# Switching-Gaussian surface charges: matrix elements and continuity of the energy

## Definitions and claim

I use Gaussian electrostatic units, so two unit charges interact as $1/r$. The cavity is a union of atom-centred spheres. Each sphere carries a grid that moves rigidly with its nucleus and has positive weights $w_i$ summing to $4\pi$. Point $i$, at $\mathbf r_i$ on a sphere of radius $R$, represents an area $w_iR^2$. Its charge $q_i$ is spread over the normalised Gaussian

$$g_i(\mathbf r)=\left(\frac{\zeta_i^2}{\pi}\right)^{3/2}e^{-\zeta_i^2|\mathbf r-\mathbf r_i|^2},\qquad \zeta_i=\frac{\zeta}{R\sqrt{w_i}}.$$

The width $1/\zeta_i$ is thus proportional to the square root of the area, and $\zeta$ is a pure number that I fix later. I call a set of Gaussians *distinct* if no two share both centre and exponent. Their Coulomb matrix is

$$G_{ij}=\iint\frac{g_i(\mathbf r)\,g_j(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

Each point has a switching value $F_i$, a continuous function of the nuclear positions that equals 1 when the point is exposed and 0 when it is buried in another sphere. I define the model matrix by dividing the diagonal of $G$ by $F_i$:

$$S=G+D,\qquad D=\operatorname{diag}\!\left[G_{ii}\left(\frac1{F_i}-1\right)\right].\tag{1}$$

For $0<F_i\le1$ the entries of $D$ are non-negative. Points with $F_i=0$ are deleted from the grid.

Let $v_i$ be the potential of a fixed solute charge distribution averaged over $g_i$, taken to be continuous in the nuclear positions. For a solvent of relative permittivity $\varepsilon>1$ I adopt the conductor-like model with $f=(\varepsilon-1)/\varepsilon$:

$$Sq=-fv,\qquad E=\tfrac12\,v^{\mathsf T}q=-\tfrac f2\,v^{\mathsf T}S^{-1}v.\tag{2}$$

With $r_{ij}=|\mathbf r_i-\mathbf r_j|$, I want to prove that

$$S_{ij}=\frac{\operatorname{erf}(\zeta_{ij}r_{ij})}{r_{ij}}\quad(i\ne j),\qquad \zeta_{ij}=\frac{\zeta_i\zeta_j}{\sqrt{\zeta_i^2+\zeta_j^2}},\qquad S_{ii}=\sqrt{\frac2\pi}\,\frac{\zeta_i}{F_i}.\tag{3}$$

I also want to prove three properties for distinct Gaussians: $S$ is positive definite for $0<F_i\le1$, each $q_i$ vanishes linearly with its $F_i$, and $E$ is continuous when points are buried.

## Route A: real space and elimination of one point

### Matrix elements

I first need the potential at distance $r$ from the centre of a normalised Gaussian $g$ with exponent parameter $z$. By the shell theorem, inner shells act as if their charge sat at the centre, and each outer shell contributes its charge divided by its radius. The two integrals are

$$\int_0^r4\pi s^2g\,ds=\operatorname{erf}(zr)-\frac{2zr}{\sqrt\pi}e^{-z^2r^2},\qquad \int_r^\infty4\pi s\,g\,ds=\frac{2z}{\sqrt\pi}e^{-z^2r^2}.$$

When I divide the first by $r$ and add the second, the exponentials cancel:

$$\phi(r)=\frac{\operatorname{erf}(zr)}{r}.\tag{4}$$

In $G_{ij}$ I substitute $\mathbf r=\mathbf r_i+\boldsymbol\xi$ and $\mathbf r'=\mathbf r_j+\boldsymbol\xi-\mathbf s$. The denominator becomes $|\mathbf r_i-\mathbf r_j+\mathbf s|$, which is free of $\boldsymbol\xi$. In the exponent I complete the square:

$$\zeta_i^2\xi^2+\zeta_j^2|\boldsymbol\xi-\mathbf s|^2=(\zeta_i^2+\zeta_j^2)\left|\boldsymbol\xi-\frac{\zeta_j^2\,\mathbf s}{\zeta_i^2+\zeta_j^2}\right|^2+\zeta_{ij}^2s^2.$$

The integral over $\boldsymbol\xi$ gives $[\pi/(\zeta_i^2+\zeta_j^2)]^{3/2}$, which leaves

$$G_{ij}=\left(\frac{\zeta_{ij}^2}{\pi}\right)^{3/2}\int\frac{e^{-\zeta_{ij}^2s^2}}{|\mathbf r_i-\mathbf r_j+\mathbf s|}\,d^3s.$$

This is the potential (4) with $z=\zeta_{ij}$ at distance $r_{ij}$. For $i=j$ I have $\zeta_{ii}=\zeta_i/\sqrt2$ and $\phi(0)=2z/\sqrt\pi$, so $G_{ii}=\zeta_i\sqrt{2/\pi}$. Definition (1) then gives (3).

### Positive definiteness

Let $\rho=\sum_iq_ig_i$ have potential $\Phi$. Since $\Phi$ falls off at least as $1/r$, Poisson's equation and Green's identity give

$$q^{\mathsf T}Gq=\int\rho\,\Phi\,d^3r=\frac1{4\pi}\int|\nabla\Phi|^2\,d^3r\ge0.$$

If this is zero, then $\nabla\Phi=0$ and hence $\rho=0$ everywhere. To show that this forces $q=0$, I choose a unit vector $\mathbf n$ on which different centres have different projections. Along the ray $\mathbf r=t\mathbf n$, each $g_i$ is a positive constant times $\exp(-\zeta_i^2t^2+2\zeta_i^2t\,\mathbf n\cdot\mathbf r_i)$.

Suppose some $q_i$ are non-zero. Among those terms I take the ones with the smallest exponent, and among these the one with the largest $\mathbf n\cdot\mathbf r_i$. Distinctness makes this term unique. The ratio of every other term to it tends to zero as $t\to\infty$, so $\rho$ cannot vanish. Hence $G$ is positive definite, and so is $G+D$.

### Burying a point

I single out point $m$, write $F=F_m$ and $a=G_{mm}$, and mark the remaining points with a prime:

$$S=\begin{pmatrix}A&b\\ b^{\mathsf T}&a/F\end{pmatrix}.$$

The upper rows of (2) give $q'=-A^{-1}(fv'+b\,q_m)$. I insert this in the last row and define

$$c=b^{\mathsf T}A^{-1}b,\qquad u=v_m-b^{\mathsf T}A^{-1}v'.$$

Neither depends on $F$. The last row becomes $(a/F-c)\,q_m=-fu$. The energy becomes $E_0+\tfrac12uq_m$, where $E_0=-\tfrac f2v'^{\mathsf T}A^{-1}v'$ is the energy of the grid with point $m$ deleted. Therefore

$$q_m=-\frac{fu\,F}{a-cF},\qquad E=E_0-\frac f2\,\frac{u^2F}{a-cF}.\tag{5}$$

The Schur complement $a-c$ is positive because $S$ is positive definite at $F=1$. As $c\ge0$, the denominator is positive on the whole interval $0\le F\le1$. So $q_m=-fuF/a+O(F^2)$ and $E\to E_0$. If $u=0$, the charge is zero for every $F$.

To bury several points at once I need bounds that do not depend on the other switching values. Let $G'$ be the Coulomb matrix of the remaining points. Since $A-G'$ is positive semidefinite, so is $G'^{-1}-A^{-1}$. With the Cauchy–Schwarz inequality and $c<a$, this gives

$$a-cF\ge a-b^{\mathsf T}G'^{-1}b>0,\qquad |u|\le|v_m|+\sqrt{a\,v'^{\mathsf T}G'^{-1}v'}.$$

Both bounds are continuous in the nuclear positions. Near any geometry with distinct Gaussians, deleting point $m$ therefore changes $E$ by at most a constant times $F_m$. I delete, one after another, all points whose $F_i$ tends to zero at that geometry, and the sum of these changes tends to zero. The surviving points have a continuous, invertible $S$, so their energy is continuous. Hence $E$ is continuous.

## Route B: Fourier space and a rescaled linear system

### Matrix elements

With the convention $\hat g(\mathbf k)=\int g\,e^{-i\mathbf k\cdot\mathbf r}d^3r$, the transform of $g_i$ is $\exp(-k^2/4\zeta_i^2-i\mathbf k\cdot\mathbf r_i)$ and that of $1/r$ is $4\pi/k^2$. Parseval's theorem gives

$$G_{ij}=\frac1{2\pi^2}\int\frac{\hat g_i^*\,\hat g_j}{k^2}\,d^3k.\tag{6}$$

In the product the inverse squared exponents add, $\zeta_i^{-2}+\zeta_j^{-2}=\zeta_{ij}^{-2}$, which is the definition of $\zeta_{ij}$ in (3). The angular integral leaves

$$G_{ij}=\frac2\pi\int_0^\infty e^{-k^2/4\zeta_{ij}^2}\,\frac{\sin kr_{ij}}{kr_{ij}}\,dk.$$

I write this as $2J(r_{ij})/(\pi r_{ij})$ and differentiate $J$ under the integral sign:

$$\frac{dJ}{dr}=\int_0^\infty e^{-k^2/4\zeta_{ij}^2}\cos kr\,dk=\sqrt\pi\,\zeta_{ij}\,e^{-\zeta_{ij}^2r^2}.$$

Because $J(0)=0$, integration gives $J=\tfrac\pi2\operatorname{erf}(\zeta_{ij}r)$, which yields the off-diagonal element. On the diagonal the phase factors cancel, and

$$G_{ii}=\frac2\pi\int_0^\infty e^{-k^2/2\zeta_i^2}\,dk=\sqrt{\frac2\pi}\,\zeta_i.$$

With definition (1) I have (3) again.

### Positive definiteness

Equation (6) gives

$$q^{\mathsf T}Gq=\frac1{2\pi^2}\int\frac{|\hat\rho|^2}{k^2}\,d^3k\ge0,\qquad \hat\rho=\sum_iq_i\hat g_i.$$

If $q^{\mathsf T}Sq=0$, the two non-negative terms $q^{\mathsf T}Dq$ and $q^{\mathsf T}Gq$ vanish separately. The first condition gives $q_i=0$ wherever $F_i<1$. The second gives $\hat\rho=0$, where the sum now runs over the fully exposed points, those with $F_i=1$. I require these to be distinct.

I put $\mathbf k=t\mathbf n$, with $\mathbf n$ a direction on which different centres have different projections. The terms with the largest exponent decay most slowly. After dividing $\hat\rho=0$ by their common Gaussian factor, I find that their sum $\sum q_ie^{-it\,\mathbf n\cdot\mathbf r_i}$ tends to zero as $t\to\infty$. Its frequencies are all different, so its squared modulus has the long-range average $\sum q_i^2$. These charges must therefore vanish. Repeating the argument with each smaller exponent gives $q=0$, so $S$ is positive definite.

### Burying any set of points

I remove the divergence of $S_{ii}$ before solving for the charges. With $\mathsf F=\operatorname{diag}(F_i)$ and $\Lambda=\operatorname{diag}(G_{ii})$, I multiply (2) by $\mathsf F$:

$$Kq=-f\,\mathsf Fv,\qquad K=\Lambda+\mathsf F\,(G-\Lambda).\tag{7}$$

The matrix $K$ is defined on the closed cube $0\le F_i\le1$. To show that it is invertible there, I compare it with the symmetric matrix

$$M=\mathsf F^{1/2}G\,\mathsf F^{1/2}+\Lambda\,(1-\mathsf F).$$

When all $F_i>0$, I have $K=\mathsf FS$ and $M=\mathsf F^{1/2}S\,\mathsf F^{1/2}$, so $\det K=\det M$. Both determinants are continuous, so the equality extends to the faces of the cube.

Both terms of $M$ are positive semidefinite. If $y^{\mathsf T}My=0$, the second forces $y_i=0$ wherever $F_i<1$. The first is then the Coulomb form of the fully exposed points, which forces the remaining components to vanish. Thus $\det K>0$ on the closed cube. By Cramer's rule, the solution of (7) is a rational function of $F_i$, $G_{ij}$ and $v_i$ with a non-vanishing denominator.

Row $m$ of (7) reads

$$q_m=-\frac{F_m}{G_{mm}}\Big(fv_m+\sum_{j\ne m}G_{mj}\,q_j\Big).\tag{8}$$

The bracket is a smooth function of $F_m$ down to zero, so $q_m$ vanishes linearly. At $F_m=0$ the charge drops out of the other rows, which become the equations of the grid with point $m$ deleted. The single system (7) thus describes the cavity before and after burial.

The Gaussian factor in (6) permits differentiation to any order with respect to the centres, so $G$ is smooth in the nuclear positions. It follows that $E=\tfrac12v^{\mathsf T}q$ is continuous, and that it has as many continuous derivatives as the $F_i$ and $v_i$ have.

### Agreement of the routes, and the slope of the energy

At $F_m=0$ the other charges are $q'=-fA^{-1}v'$. The bracket in (8) is then $fu$, which reproduces the leading term of (5). Differentiating the energy in (2) at fixed $G$ and $v$ gives

$$\frac{\partial E}{\partial F_m}=\frac{q_m^2}{2f}\frac{\partial S_{mm}}{\partial F_m}=-\frac{G_{mm}}{2f}\left(\frac{q_m}{F_m}\right)^2\;\longrightarrow\;-\frac{fu^2}{2a}\quad(F_m\to0).\tag{9}$$

For $u\ne0$, a switching function that reaches zero with non-zero slope therefore leaves a kink in $E$. As a smooth choice I take $F_m=h(\sigma)$, where $\sigma$ is a smooth function of the nuclear positions that runs from 0 to 1 across the switching layer. Inside the layer I set $h=\sigma^3(10-15\sigma+6\sigma^2)$, and I continue it by 0 and 1 on the two sides. Then $h'=30\sigma^2(1-\sigma)^2$, so $h'$ and $h''$ vanish at both ends. For smooth $v$, the energy has two continuous derivatives.

## Six points on Na⁺

I model Na⁺ as a point charge $Q=+e$ at the centre of a sphere, with an assumed radius $R=$ 1.8 Å and an assumed permittivity $\varepsilon=$ 80. The numbers below belong to this model. The six-point Lebedev grid consists of the vertices of an octahedron, each with $w_i=2\pi/3$.

Put $x=\zeta_iR$. Each point has four neighbours at distance $\sqrt2R$ and one opposite point at $2R$. By (3), the diagonal, neighbour and opposite entries of $RG$ are

$$p_0=\sqrt{\frac2\pi}\,x,\qquad p_1=\frac{\operatorname{erf}x}{\sqrt2},\qquad p_2=\frac{\operatorname{erf}(\sqrt2x)}{2}.$$

The uniform vector has eigenvalue $\lambda_1=p_0+4p_1+p_2$. The three differences of opposite points have $\lambda_2=p_0-p_2$. The two vectors that are equal on opposite points and sum to zero have $\lambda_3=p_0-2p_1+p_2$.

By (4), $v_i=Q\operatorname{erf}(x)/R$ at every point. With all $F_i=1$, equation (2) gives

$$q_i=-\frac{fQ\operatorname{erf}x}{\lambda_1},\qquad E=-\frac{fQ^2}{2R}\,\frac{6\operatorname{erf}^2x}{\lambda_1}.$$

I fix $\zeta$ by requiring the Born energy $E_B=-fQ^2/2R$, that is,

$$\sqrt{\frac2\pi}\,x+2\sqrt2\operatorname{erf}x+\tfrac12\operatorname{erf}(\sqrt2x)=6\operatorname{erf}^2x.\tag{10}$$

This condition contains none of $R$, $Q$ and $\varepsilon$. It has a root at $x=$ 0.753 and another at $x=$ 3.3483. I take the second, for which the width $1/\zeta_i$ is smaller than the radius. Then $\zeta=x\sqrt{2\pi/3}=$ 4.8457 and $E_B=$ −3.950 eV. The eigenvalues $\lambda_1$, $\lambda_2$ and $\lambda_3$ are 6.000, 2.172 and 1.757, all positive.

Next I lower one switching value $F$ at fixed geometry and keep the other five at 1. All six points are equivalent in $G$, so each eigenspace contributes to a diagonal element of $G^{-1}$ in proportion to its dimension:

$$\frac1{a-c}=(G^{-1})_{mm}=R\gamma,\qquad \gamma=\frac1{6\lambda_1}+\frac1{2\lambda_2}+\frac1{3\lambda_3}.$$

Matching (5) to the uniform solution at $F=1$ gives $u=Q\operatorname{erf}(x)/(R\lambda_1\gamma)$. With (10), equation (5) becomes

$$q_m=-\frac{fQ\operatorname{erf}x}{\lambda_1}\,\tau,\qquad E=E_B\,[1-\eta(1-\tau)],\qquad \tau=\frac{F}{F+\kappa(1-F)},$$

where $\kappa=p_0\gamma=$ 1.196 and $\eta=1/(6\lambda_1\gamma)=$ 0.06204.

| $F$ | $q_m/e$ | $q_m/(Fe)$ | $E$ (eV) |
|---|---|---|---|
| 1 | −0.1646 | −0.1646 | -3.9499 |
| 0.5 | −0.07494 | −0.1499 | -3.8164 |
| 0.1 | −0.01399 | −0.1399 | -3.7257 |
| 0.01 | −0.001378 | −0.1378 | -3.7069 |
| 0 | 0 | −0.1376 (limit) | -3.7048 |

Solving (7) directly gives the same charges and energies, and the last energy equals that of the five-point grid. Deleting the point abruptly would raise $E$ by $\eta|E_B|=$ 0.245 eV. Switching spreads this change over the interval of $F$, and the limiting slope (9) is $\eta E_B/\kappa=$ −0.205 eV.

The plot below shows $E$ across the switching layer of this one point for $F=\sigma$ and for $F=h(\sigma)$, at fixed geometry with $R=$ 1.8 Å and $\varepsilon=$ 80. Both curves join the five-point energy at $\sigma=0$ to $E_B$ at $\sigma=1$, the constant values that $E$ takes on the two sides of the layer. The linear choice meets these levels with non-zero slope and so leaves a kink at each end, whereas $h$ meets them tangentially.

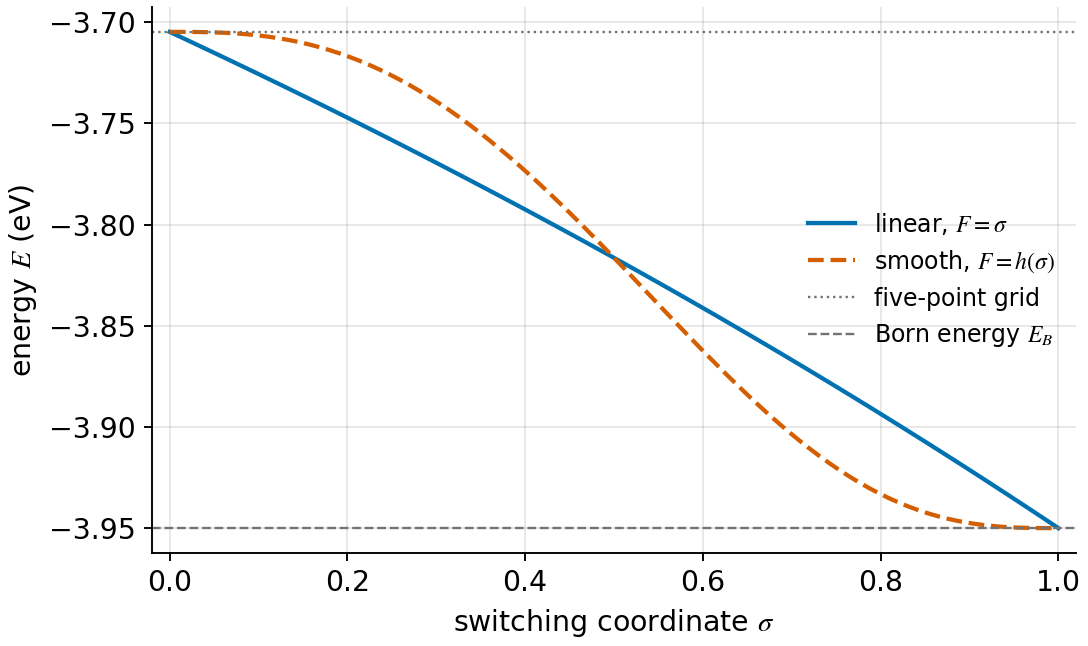

## What each route assumes

**Both routes** take as premises the conductor-like equations (2), spherical Gaussians with fixed finite exponents, and continuous $v_i$ and $F_i$ with $0\le F_i\le1$. The factor $1/F_i$ is part of definition (1), whereas $\zeta_i\sqrt{2/\pi}$ is a derived Coulomb integral. The bound $F_i\le1$ enters through the sign of $D$. Neither proof uses the value of $\zeta$, so both hold with or without the Born condition (10).

**Route A** uses the shell theorem, Green's identity and block elimination. Its uniform bounds contain the inverse of the unswitched Coulomb matrix. It therefore assumes that all Gaussians, including those being buried, are distinct at the geometry considered. It yields the explicit dependence (5) on one switching value, which shows that $E$ cannot decrease as that value is lowered at fixed geometry.

**Route B** uses Parseval's theorem, the orthogonality of different frequencies and Cramer's rule. It assumes distinctness of the fully exposed Gaussians alone, so a partly switched Gaussian may coincide with another one. It treats all points at once and carries the differentiability of $F_i$ and $v_i$ over to $E$.

This weaker condition cannot be dropped. Two identical Gaussians with self-interaction $a$ give a block of $S$ with determinant $a^2[1/(F_1F_2)-1]$. It is positive for $F_1F_2<1$ and zero for $F_1=F_2=1$.